Poole-Frenkel emission averaged over angle in a silicon nitride capacitor

Lecturer: Here is the problem. A model of a PECVD SiNx:H capacitor holds a uniform field of magnitude F = 0.5 MV/cm at T = 450 K. An electron sits in a trap that is neutral when filled and carries charge +q when empty, where q > 0 is the elementary charge. The assumed relative permittivity is εr = 4, the assumed trap depth at zero field is E = 1.2 eV, and the assumed attempt frequency is ν = 10¹³ s⁻¹. Find:

(a) the largest barrier lowering;
(b) the ratio e(F)/e(0) of emission rates, averaged over all escape directions;
(c) the emission rate and the mean dwell time at this field;
(d) the permittivity that someone would infer from the local slope of ln e against √F by assuming that every electron escapes along the force.

The results belong to this model film, since they rest on assumed parameters.

Student: Part (b) looks like one line. The barrier drops by β√F, so the rate grows by exp(β√F/kT).

Lecturer: That holds for one direction. Let θ be the angle between the escape ray and the electric force on the electron, which points against the field. We take an isolated trap in an unbounded medium and straight escape rays. With ε = εr ε0, the potential energy along a ray is

U(r) = −q²/(4πεr) − qFr cos θ.

For cos θ > 0, setting dU/dr = 0 gives

r_m = √[q/(4πεF cos θ)].

The second derivative, −q²/(2πεr³), is negative, so this is a maximum. There the two terms of U are equal, and the top lies below the zero-field edge U = 0 by

Δ(θ) = 2√[q²/(4πε) · qF cos θ] = β√(F cos θ), with β = √[q³/(πε)].

Student: Then put in the numbers for θ = 0. I want to see the units work.

Lecturer: Write β√F = q√[qF/(πε)]. The bracket has units (C·V/m)/(C/(V·m)) = V², and its value is 0.0720 V². Its root is 0.268 V, so

β√F = 0.268 eV.

That answers (a). The top lies at r_m = 2.68 nm from the trap. The thermal energy is kT = 38.8 meV, so the dimensionless lowering is

g = β√F/(kT) = 6.920.

Student: What about the backward hemisphere? There the field term rises with r, so U has no maximum at all. I'd say nothing gets out that way.

Lecturer: We need a premise there. We count an electron as emitted once it reaches the zero-field edge, so each backward direction keeps its zero-field rate. Your choice would remove half of all directions however weak the field is. As F → 0 the rate would then tend to e(0)/2 instead of e(0).

Student: Fine. How do we weight the directions?

Lecturer: By solid angle. We assume that attempts are isotropic and that ν does not depend on the field. At zero field each unit of solid angle carries e(0)/(4π), with e(0) = ν exp(−E/kT). In the forward hemisphere this is multiplied by exp[Δ(θ)/kT] = exp(g√cos θ). With dΩ = 2π sin θ dθ and u = cos θ,

e(F)/e(0) = ½ ∫₋₁⁰ du + ½ ∫₀¹ exp(g√u) du.

The first term is ½. In the second, put u = s², so ½ du = s ds:

½ ∫₀¹ exp(g√u) du = ∫₀¹ s exp(gs) ds.

Integration by parts gives

exp(g)/g − [exp(g) − 1]/g² = [1 + (g − 1) exp(g)]/g².

Hence

e(F)/e(0) = ½ + [1 + (g − 1) exp(g)]/g².

Student: That has g² in the denominator. Doesn't it blow up at zero field?

Lecturer: Expand the numerator: 1 + (g − 1) exp(g) = g²/2 + g³/3 + … The fraction tends to ½, and the ratio tends to 1, as it must.

Student: Now the number for (b).

Lecturer: exp(g) = 1012, so the forward part is 125.1. Adding ½ gives

e(F)/e(0) = 125.6.

Your one-line estimate was exp(g), which is larger by a factor of 8.05.

For (c), the zero-field rate is

e(0) = ν exp(−E/kT) = 0.364 s⁻¹.

Multiplying by the ratio,

e(F) = 45.7 s⁻¹.

At a constant emission rate the mean dwell time is the reciprocal, 1/e(F) = 21.9 ms. At zero field it is 2.75 s.

Student: I still object. The average changes the size of the rate, but I don't know ν well anyway. I'd plot ln e against √F and take the slope, and a prefactor drops out of a slope.

Lecturer: A constant prefactor does. This one depends on g, and g depends on F. Call the ratio R(g) and the forward part A(g). Then

A(g) = [1 + (g − 1) exp(g)]/g², R = ½ + A,
dR/dg = exp(g)/g − 2[1 + (g − 1) exp(g)]/g³.

At fixed T, g is proportional to √F, so

d(ln e)/d(√F) = S β/(kT), with S = (1/R) dR/dg.

Your single-direction formula has S = 1. Here S = 0.876.

Student: Could S come out above 1 at some other field?

Lecturer: No. Differentiate the integral form: dR/dg = ∫₀¹ s² exp(gs) ds. Then

R − dR/dg = ½ + ∫₀¹ s(1 − s) exp(gs) ds > 0.

Since dR/dg is positive too, 0 < S < 1 for every finite g ≥ 0. The slope is lower because rays away from the force direction have a smaller lowering, and the backward ones have none.

Student: So if I read the slope as β/(kT), I get a β that is too small.

Lecturer: You get β_app = Sβ. Because β is proportional to εr^(−1/2), the inferred permittivity is

ε_app = εr/S² = 5.21

instead of the assumed 4. That answers (d): the error enters the inferred material parameter as well as the prefactor.

The plot below shows ε_app against the field F at which the slope is read, with T = 450 K and εr = 4 held fixed. The inferred value is furthest off at low field. It falls towards the assumed permittivity as F grows, but stays above it over the whole range shown.

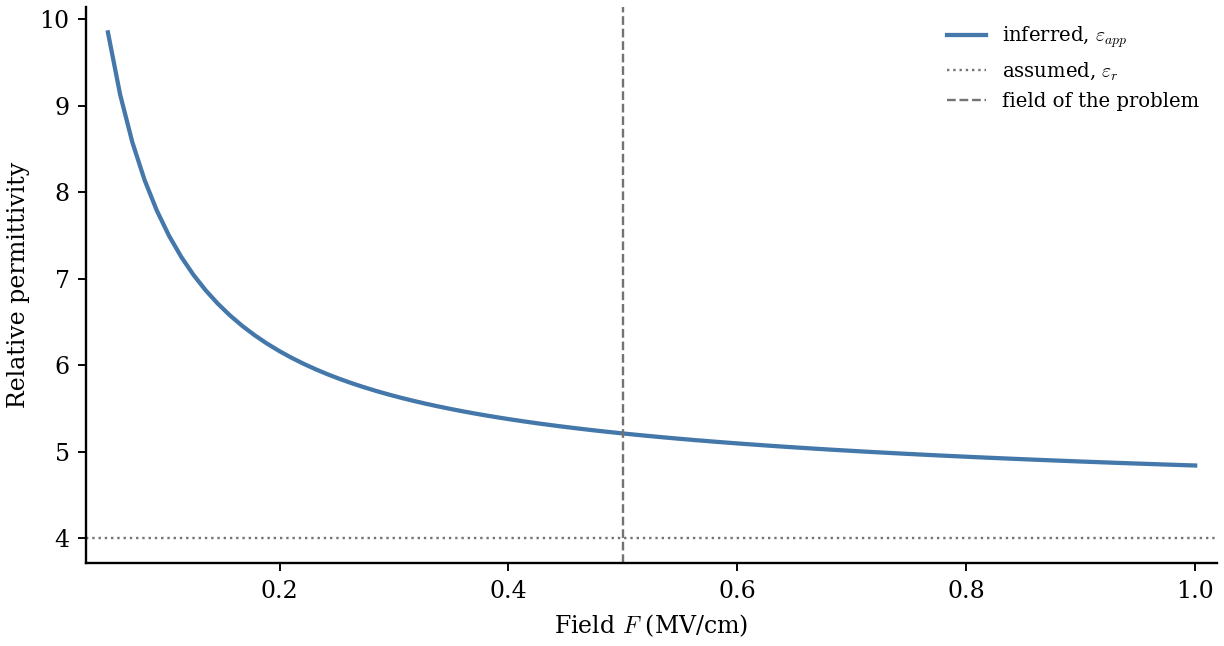

Student: Then let me collect the answers.

(a) β√F = 0.268 eV.
(b) e(F)/e(0) = 125.6.
(c) e(F) = 45.7 s⁻¹, with a mean dwell time of 21.9 ms.
(d) The single-direction reading gives a relative permittivity of 5.21.